\section*{Exposure latitude lost to resist diffusion}

I want the exposure latitude of a line grating after the acid of a chemically amplified resist has diffused. I take a positive resist, a grating of pitch $p$ along $x$, and a Gaussian diffusion whose standard deviation along $x$ is $s$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Two coherent plane waves with parallel electric fields meet in the resist. They are inclined symmetrically to the film normal, so their lateral wave numbers are $\pm\pi/p$. I leave out absorption and reflection at the substrate.
\item The acid concentration just after exposure is proportional to the local dose, with a constant factor $\beta$.
\item The acid then diffuses with a constant coefficient $D$ for a time $t$. None is lost, and none leaves through the film surfaces.
\item After diffusion, the resist dissolves where the acid concentration exceeds a fixed threshold $h_{\mathrm{th}}$. The remaining line has width $w$.
\item The nominal width is $p/2$, equal to the space. Widths from $(1-\tau)p/2$ to $(1+\tau)p/2$ are accepted.
\item The full exposure latitude $L$ is the accepted dose range divided by the nominal dose $E_0$.
\end{enumerate}

\subsection*{The latent image before diffusion}

Let the waves have real amplitudes $a_1,a_2>0$. I put the origin on a dark fringe, where they are in antiphase. The intensity is proportional to
\begin{equation}
\left|a_1e^{i\pi x/p}-a_2e^{-i\pi x/p}\right|^2
=a_1^2+a_2^2-2a_1a_2\cos\frac{2\pi x}{p}.
\end{equation}
Both waves have the same wave number along the film normal, so this pattern does not vary with depth. Let $E$ be the dose averaged over one period. With $k=2\pi/p$, the local dose is
\begin{equation}
E(x)=E\,[1-C\cos kx],\qquad C=\frac{2a_1a_2}{a_1^2+a_2^2}.
\end{equation}
Since $(a_1-a_2)^2\ge0$, I have $0<C\le1$. The maximum and minimum doses are $E(1+C)$ and $E(1-C)$, so $C$ is their difference divided by their sum, which is the contrast. By premise 2 the initial acid concentration is $h_0(x)=\beta E(x)$.

\subsection*{What diffusion does to the contrast}

The initial concentration depends on $x$ alone and no acid crosses the surfaces, so the problem stays one-dimensional:
\begin{equation}
\frac{\partial h}{\partial t}=D\frac{\partial^2h}{\partial x^2}.
\end{equation}
Acid that starts at one point spreads into the normalised Gaussian
\begin{equation}
G(u)=\frac{1}{s\sqrt{2\pi}}\,e^{-u^2/(2s^2)},\qquad s^2=2Dt.
\end{equation}
The equation is linear, so I add the contributions of all starting points:
\begin{equation}
h(x)=\int_{-\infty}^{\infty}G(u)\,h_0(x-u)\,du .
\end{equation}

The constant part of $h_0$ is unchanged because $G$ has unit area. For the periodic part I expand
\begin{equation}
\cos k(x-u)=\cos kx\cos ku+\sin kx\sin ku .
\end{equation}
The second term is odd in $u$ and integrates to zero against the even function $G$. What remains is $J(k)\cos kx$, with
\begin{equation}
J(k)=\int_{-\infty}^{\infty}G(u)\cos ku\,du .
\end{equation}
To find $J$, I differentiate with respect to $k$ and use $uG=-s^2\,dG/du$:
\begin{equation}
\frac{dJ}{dk}=-\int_{-\infty}^{\infty}uG\sin ku\,du
=s^2\int_{-\infty}^{\infty}\frac{dG}{du}\sin ku\,du=-s^2k\,J .
\end{equation}
The last step is an integration by parts, whose boundary terms vanish with $G$. Since $J(0)=1$, the solution is $J=e^{-k^2s^2/2}$. Putting $k=2\pi/p$ gives
\begin{equation}
h(x)=\beta E\left[1-C_s\cos\frac{2\pi x}{p}\right],\qquad
C_s=C\,e^{-2\pi^2s^2/p^2}.
\label{eq:contrast}
\end{equation}
Diffusion keeps the mean and the period, and it lowers the contrast.

\subsection*{Dose as a function of linewidth}

The line is centred on the dark fringe, so its edges lie at $x=\pm w/2$. Setting $h(w/2)=h_{\mathrm{th}}$ gives
\begin{equation}
E(w)=\frac{h_{\mathrm{th}}/\beta}{1-C_s\cos(\pi w/p)} .
\end{equation}
At $w=p/2$ the cosine vanishes. The nominal dose is therefore $E_0=h_{\mathrm{th}}/\beta$, whatever the diffusion. For $0<w<p$ the cosine falls as $w$ grows, so the denominator rises and $E(w)$ falls. Each accepted width thus belongs to one dose, and the accepted doses fill the interval between the two limiting ones.

For the limiting widths I use $\cos(\pi/2\pm\pi\tau/2)=\mp\sin(\pi\tau/2)$. The wide and narrow limits need
\begin{equation}
\frac{E_{\mathrm{wide}}}{E_0}=\frac{1}{1+C_s\sin q},\qquad
\frac{E_{\mathrm{narrow}}}{E_0}=\frac{1}{1-C_s\sin q},\qquad q=\frac{\pi\tau}{2}.
\end{equation}
Their difference is the full latitude:
\begin{equation}
L=\frac{2C_s\sin q}{1-C_s^2\sin^2q}.
\label{eq:full}
\end{equation}

\subsection*{Small tolerance}

To first order in $\tau$, the sine becomes $q$ and the denominator becomes 1. Hence
\begin{equation}
L\simeq\pi\tau C_s=\pi\tau C\,e^{-2\pi^2s^2/p^2}.
\label{eq:lead}
\end{equation}
For a tolerance of plus or minus one tenth, $\tau=0.1$, this reads
\begin{equation}
L\simeq 0.1\,\pi\,C\,e^{-2\pi^2s^2/p^2}.
\end{equation}

I can bound the error of this step. The ratio of \eqref{eq:full} to \eqref{eq:lead} is
\begin{equation}
\rho=\frac{\sin q}{q}\,\frac{1}{1-C_s^2\sin^2q},
\end{equation}
which increases with $C_s$. For $0<C_s<1$ it therefore lies between its values at the two ends:
\begin{equation}
\frac{\sin q}{q}<\rho<\frac{\sin q}{q\cos^2q}.
\end{equation}
At $\tau=0.1$ these bounds are 0.9959 and 1.021.

The same result follows from the slope of the latent image. At the nominal edge $x=p/4$, the logarithmic slope multiplied by the nominal linewidth is
\begin{equation}
\frac p2\left.\frac{d\ln h}{dx}\right|_{x=p/4}=\frac p2\cdot\frac{2\pi}{p}\,C_s=\pi C_s ,
\end{equation}
so \eqref{eq:lead} is $\tau$ times this normalised slope.

\subsection*{The loss and the diffusion budget}

Let $L_0$ be the latitude at $s=0$. To first order in $\tau$, the fraction lost is
\begin{equation}
1-\frac{L}{L_0}=1-e^{-2\pi^2s^2/p^2}.
\end{equation}
At this order the initial contrast and the tolerance cancel, and the loss depends on $s/p$. At fixed $s$, a smaller pitch gives a larger fractional loss.

If a latitude $L_{\mathrm r}$ is required, with $0<L_{\mathrm r}\le\pi\tau C$, then solving \eqref{eq:lead} for $s$ gives the largest allowed diffusion:
\begin{equation}
s_{\max}=\frac{p}{\pi\sqrt2}\sqrt{\ln\frac{\pi\tau C}{L_{\mathrm r}}} .
\end{equation}

\subsection*{Numerical illustration}

I take a model KrF chemically amplified resist with $p=180$ nm, $s=25$ nm and an assumed initial contrast $C=0.9$. The nominal line is 90 nm wide, and the tolerance is plus or minus 9.0 nm.

The exponent $2\pi^2s^2/p^2$ is 0.381, so diffusion multiplies the contrast by 0.683 and leaves $C_s=0.615$. Equation \eqref{eq:lead} gives
\begin{equation}
L_0\simeq 28.3\,\%,\qquad L\simeq 19.3\,\% .
\end{equation}
The fraction of the latitude lost is 31.7\,\%.

Without the expansion in $\tau$, the limiting doses are 0.912 $E_0$ for the wide line and 1.11 $E_0$ for the narrow one. Equation \eqref{eq:full} then gives a latitude of 19.4\,\% after diffusion and 28.7\,\% before it, a loss of 32.4\,\%. These latitudes belong to the model with its assumed contrast.

At the same nonzero $s$, a grating of smaller pitch keeps less latitude than one of larger pitch. The figure shows this with equation \eqref{eq:full} for pitches of 240, 180 and 120 nm, with $C=0.9$ and $\tau=0.1$ held fixed. The three curves start from the same latitude at $s=0$ and separate as the acid diffuses; the vertical line marks the $s=25$ nm of the example.

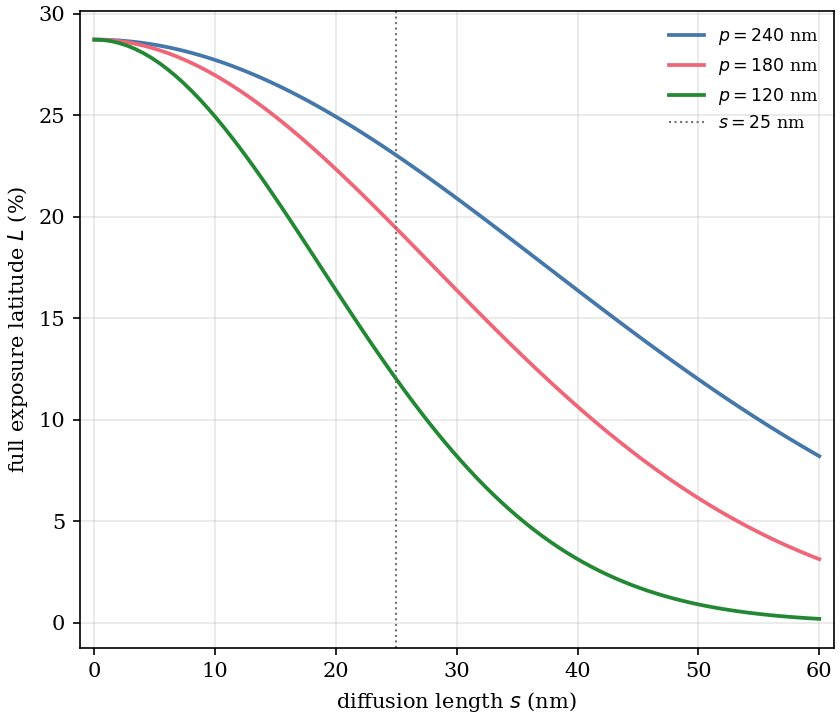

